**Claim:** equal light doses leave equal trapped charge in an oxide thin-film transistor.

Test it in a model at 60 °C. Traps start empty, capture is proportional to intensity, and each trapped hole escapes thermally after a mean time $\tau$. Both exposures deliver 30 mJ/cm², so both capture equally many holes. Five evenly spaced captures stand for each exposure.

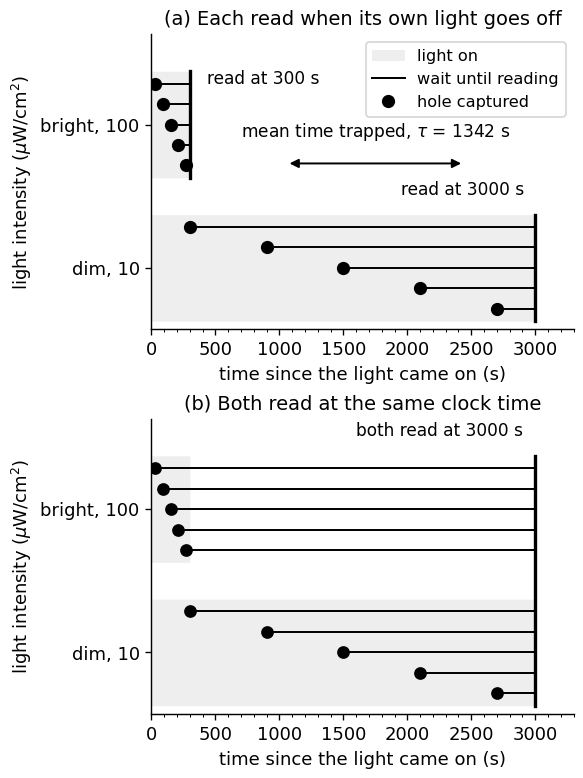

**The dots** support the claim: five in each grey band, whatever the intensity.

**The lines in (a)** break it. A hole that must wait a time $w$ survives with probability $e^{-w/\tau}$. Measure the middle line of each band against the double arrow, which is one $\tau$ long. The middle bright hole survives with probability of about 0.9, the middle dim one with about 0.3. Equal capture has become unequal charge, with the bright device ahead.

**The shared reading line in (b)** adds the last piece. Compare the last bright dot with the first dim dot: which lies further left? That settles the order for all ten holes drawn, since even the shortest bright wait now exceeds the longest dim one. The bright device ends with less charge, about 0.3 of the dim one's in the full model.

Dose fixes how many holes are captured; the waits until reading decide how many remain.